Dear colleague,

The shadow formula for a thick mask opening assumes that light crosses the absorber along straight rays. Your openings are w = 1000 nm wide, are cut in chrome d = 100 nm thick and are lit at θ = 5°. I replace the chrome by a black model absorber of that thickness and take an assumed wavelength λ = 193 nm, so every number below belongs to this model. In it, dropping the ray assumption changes the width of the beam by more than twice the shadow itself, and moves the pivot plane by less than a fortieth of the thickness.

Let z run through the film, from the entrance plane z = 0 to the exit plane z = d. Let x run across the opening, which occupies |x| < w/2, has vertical walls and is infinitely long in the third direction. A plane wave travels toward +x and +z at the angle θ to the z axis. The opening and the space on both sides hold the same lossless medium, in which θ and λ are measured.

A ray that enters at x₁ leaves at x₂ = x₁ + s, where s = d tan θ, and I take 0 < s < w. A straight ray that lies inside the opening at both ends lies inside it all the way, so it passes if |x₁| < w/2 and |x₂| < w/2. The surviving rays fill −w/2 < x₁ < w/2 − s at the entrance and −w/2 + s < x₂ < w/2 at the exit. The width W of the beam and the position X of its centre, referred to the plane z, are therefore

W = w − s,   X(z) = (z − d/2) tan θ.   (1)

The centre lies at −s/2 in the entrance plane and at +s/2 in the exit plane. In the mid-plane it stays on the axis as the light is tilted, which makes that plane the pivot.

To find where the ray assumption enters, I repeat the calculation with a scalar wave that obeys the Helmholtz equation, with wavenumber k = 2π/λ and time factor exp(−iωt). "Black" now needs a definition, and I carry over the two tests that each ray had to pass. The absorber acts as two thin screens, at z = 0 and z = d. Each leaves the field unchanged inside the opening, sets it to zero outside and reflects nothing (Kirchhoff's conditions). Between the screens the wave propagates freely.

Write the field as U(x, z) exp[ik(x sin θ + z cos θ)], so that the incident wave has U = 1, and let Û(q) = ∫ U exp(−iqx) dx. The component q has the transverse wavenumber p = k sin θ + q and the longitudinal wavenumber γ = √(k² − p²), which is taken positive imaginary for |p| > k. Crossing the film multiplies this component by

H(q) = exp[i(γ − k cos θ)d].   (2)

By the convolution theorem, the field at a point x₂ of the exit opening is

U(x₂, d) = ∫ K(x₂ − x₁) dx₁,   K(u) = (1/2π) ∫ H(q) exp(iqu) dq,   (3)

where x₁ runs over the entrance opening. The kernel K(u) is the amplitude for a sideways displacement u during the crossing. At q = 0 the first two derivatives of γ are −tan θ and −1/(k cos³θ), so

ln H = −isq − ib²q²/4 + O(q³),   b² = λd/(π cos³θ).   (4)

If you keep the first term alone, the kernel is the Dirac function δ(u − s), which is the rule x₂ = x₁ + s. This is where the assumption enters: the ray picture omits everything after the linear term of (4). The first correction is the quadratic term, and it brings in a new length b, which measures the diffractive spreading over the thickness of the film.

A diffracted beam has no sharp borders, so its width and centre need definitions too. For the width I take W = Û(0) = ∫ U dx in the exit plane, the amplitude of the undeviated wave. It is complex. A single thin slit of width |W| would send the same amplitude, in modulus, in that direction, and I call L = w − |W| the loss of width.

Displacing a field by X multiplies its spectrum by exp(−iqX). I therefore read the centre from the slope of the spectral phase at q = 0, which gives X = Re(∫ xU dx / ∫ U dx) in the exit plane. To refer it to another plane z, continue the exit wave to that plane as a free wave. This multiplies Û by exp[i(γ − k cos θ)(z − d)], which leaves W unchanged and adds (z − d) tan θ to X. For a beam with U = 1 inside and U = 0 outside, these definitions return the geometric width and centre.

Both quantities are double integrals over x₁ and x₂. Change to the displacement u = x₂ − x₁ and the midpoint m = (x₁ + x₂)/2, for which the Jacobian is 1. At fixed u, both ends lie in the opening when |m| < (w − |u|)/2. The length of this interval is T(u) = w − |u| for |u| < w, and I set T = 0 for larger |u|. Hence

W = ∫ K(u) T(u) du.   (5)

In the first moment, x₂ = m + u/2, and the term m integrates to zero over its symmetric interval. Writing the remainder as u/2 = s/2 + (u − s)/2 gives

X(z) = (z − d/2) tan θ + ε,   ε = Re[(1/(2W)) ∫ (u − s) K(u) T(u) du].   (6)

At normal incidence the centre is on the axis by mirror symmetry. The pivot, the plane in which the tilt θ leaves it there, is thus

z₀ = d/2 − ε/tan θ.   (7)

Equations (5) to (7) hold for any of the kernels considered here. With K = δ(u − s) they give W = w − s and ε = 0, and we recover (1).

Now keep the quadratic term of (4). With the complex length c = b exp(iπ/4), the transfer function becomes exp(−isq − c²q²/4), and its transform is a Gaussian:

K(u) = g(u − s),   g(v) = exp(−v²/c²)/(√π c).   (8)

I do the integrals for real positive c and continue the results analytically to the complex value. The triangle can be written T(u) = ½|u + w| + ½|u − w| − |u|, so a single function is enough, F(a) = ∫ |v| g(v − a) dv. It is even, its value at zero is c/√π, and its second derivative is 2g(a), because the second derivative of |v| is 2δ(v). Integrating twice gives

F(a) = a erf(a/c) + (c/√π) exp(−a²/c²),   (9)

and (5) becomes W = ½F(w + s) + ½F(w − s) − F(s). To separate the ray part, put F(a) = a + G(a) for a ≥ 0. Then

W = w − s − G(s) + ½[G(w + s) + G(w − s)],   (10)

G(a) = (c/√π) exp(−a²/c²) − a erfc(a/c).

The terms in G are the correction we were after. The term G(s) is independent of w and belongs to the two walls taken separately. The bracket depends on the distance between them.

To bound these terms, use |v| = v + 2 max(−v, 0) in the definition of F. This gives G(a) = 2 ∫ t g(a + t) dt over t > 0, and the substitution t = cτ turns it into

G(a) = (2c/√π) exp(−a²/c²) ∫ τ exp(−τ² − 2aτ/c) dτ,   τ from 0 to ∞.   (11)

For our complex c the exponential in front has modulus 1, and the modulus of the integrand is at most τ exp(−√2 aτ/b). It follows that

|G(a)| ≤ b³/(√π a²).   (12)

The last term of (10) is therefore at most b³/[√π (w − s)²] in modulus, and it vanishes for a wide opening. The term G(s) does not, and its form depends on the ratio s/b.

For s ≫ b the factor exp(−2sτ/c) cuts off the integral in (11) at small τ, where exp(−τ²) tends to 1. The integral tends to c²/(4s²), and for a wide opening

W ≈ w − s − [b³/(2√π s²)] exp[i(s²/b² + 3π/4)].   (13)

Relative to the shadow s, the correction has the modulus (b/s)³/(2√π). It goes to zero with the wavelength, so (1) is the short-wave limit of the model.

For s ≪ b, expand (9) in powers of s instead. For a wide opening,

W ≈ w − c/√π − s²/(√π c).   (14)

There is no term linear in s: the correction G(s) contains a term −s that cancels the ray shadow. What remains is a loss that is present at normal incidence and changes quadratically with the tilt. To leading order in s/b and b/w,

L ≈ b/√(2π),   arg W ≈ −b/(√(2π) w).   (15)

In this limit the loss grows as √(λd), whereas the ray shadow grows as d. An opening many wavelengths wide is thus not sufficient for the width in (1). The shadow must also be large compared with b.

The shift of the pivot follows from the same closed form. For the kernel (8), (u − s)K = (c²/2) ∂K/∂s at fixed c. Insert this in (6), use c² = ib², and write W′ for ∂W/∂s:

ε = −(b²/4) Im(W′/W),   (16)

W′ = ½ erf[(w + s)/c] − ½ erf[(w − s)/c] − erf(s/c).

Since Im(W′/W) is the derivative of arg W with respect to s, the pivot leaves the mid-plane to the extent that the phase of the undeviated wave depends on s. The ray width in (1) is real, so it gives no such shift.

In your setting the ray shadow is s = 8.75 nm. Equation (1) gives a width of 991.3 nm, with the centre displaced by 4.37 nm in opposite senses in the entrance and exit planes. The spreading length is b = 78.8 nm, so s/b = 0.111, and the expansion that applies is (14). No other angle would bring this film into the range of (13). From (4),

(s/b)² = (πd/λ) sin²θ cos θ.

The angular factor has its maximum 2/(3√3) at tan²θ = 2, so s/b cannot exceed 0.792 at this thickness and wavelength.

Evaluating (10) in full, I find |W| = 968.5 nm and arg W = −1.84°. By (12), the term that couples the two walls contributes at most 0.28 nm. The loss is L = 31.5 nm, and the simple estimate (15) gives 31.4 nm. The first correction to the ray result thus narrows the beam by a further 22.7 nm, which is 2.6 times the shadow and 2.3 percent of the opening. Equation (16) gives ε = −0.14 nm, and by (7) the pivot lies 1.6 nm from the mid-plane, toward the exit.

Compared with the ray shadow d tan θ, which starts from zero and grows almost linearly with the tilt, the loss from (10) is already 30.8 nm at normal incidence and rises only quadratically at first. The figure shows both against θ, together with the estimate (15), for w = 1000 nm, d = 100 nm and λ = 193 nm. At your tilt of 5° the wave curve is still nearly flat and close to the estimate; at larger tilts it rises above the estimate, and its distance from the ray shadow shrinks.

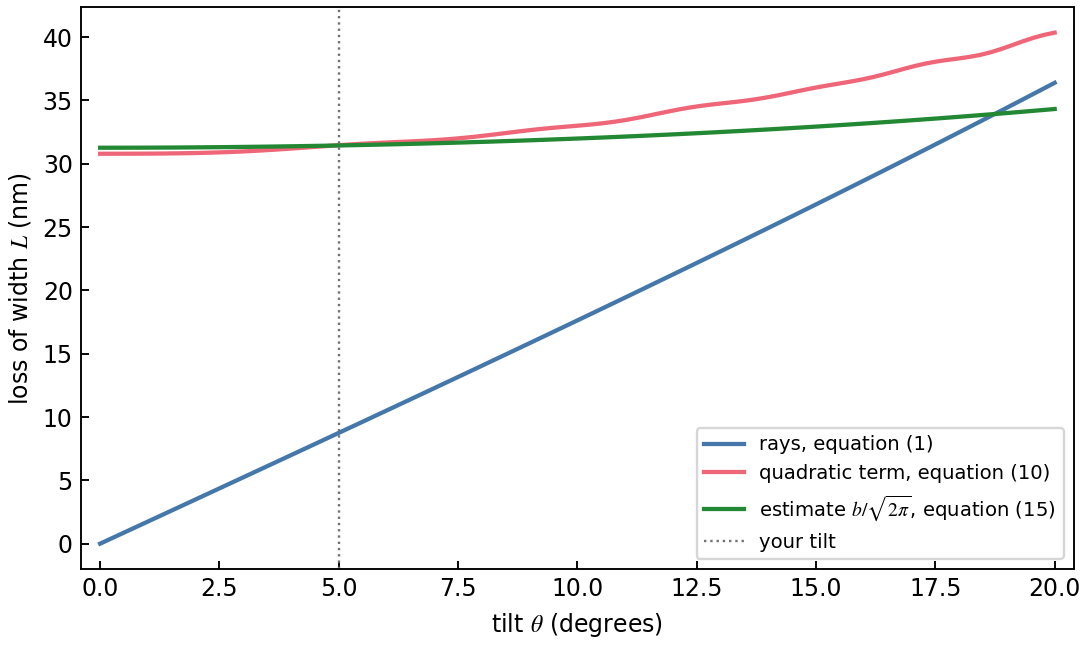

The terms of (4) beyond the quadratic one can be sized by returning to the unexpanded H of (2). The transform of the triangle T is S(q) = 4 sin²(qw/2)/q², and that of uK(u) is i ∂H/∂q = (d/γ)pH. Parseval's theorem then turns the integrals in (5) and (6) into

W = (1/2π) ∫ S H dq,

∫ (u − s) K T du = (1/2π) ∫ S H [(d/γ)p − s] dq.   (17)

I have integrated these numerically, including the evanescent components. With ΔL for the increase of the loss between normal incidence and 5°, the three levels of the calculation give:

Rays, equation (1): L = 8.75 nm, ΔL = 8.75 nm, ε = 0, z₀ = 50.0 nm.

Quadratic term, equations (10) and (16): L = 31.5 nm, ΔL = 0.67 nm, ε = −0.14 nm, z₀ = 51.6 nm.

Unexpanded H, equation (17): L = 32.7 nm, ΔL = 1.3 nm, ε = −0.11 nm, z₀ = 51.2 nm.

All the higher terms together change the loss by 1.2 nm, less than a tenth of the first correction. They change ΔL and ε by larger fractions than they change L, so for those two quantities you should take the last line.

For a scalar plane wave and an absorber that is black in the two-screen sense, the two halves of the ray result therefore fare differently at your dimensions. The loss of width is more than three times d tan θ, and the part of it that the tilt adds is less than a fifth of d tan θ. The centre follows (1) to within a twentieth of the displacement d tan θ/2, and the pivot lies on the exit side of the mid-plane, less than d/40 away from it.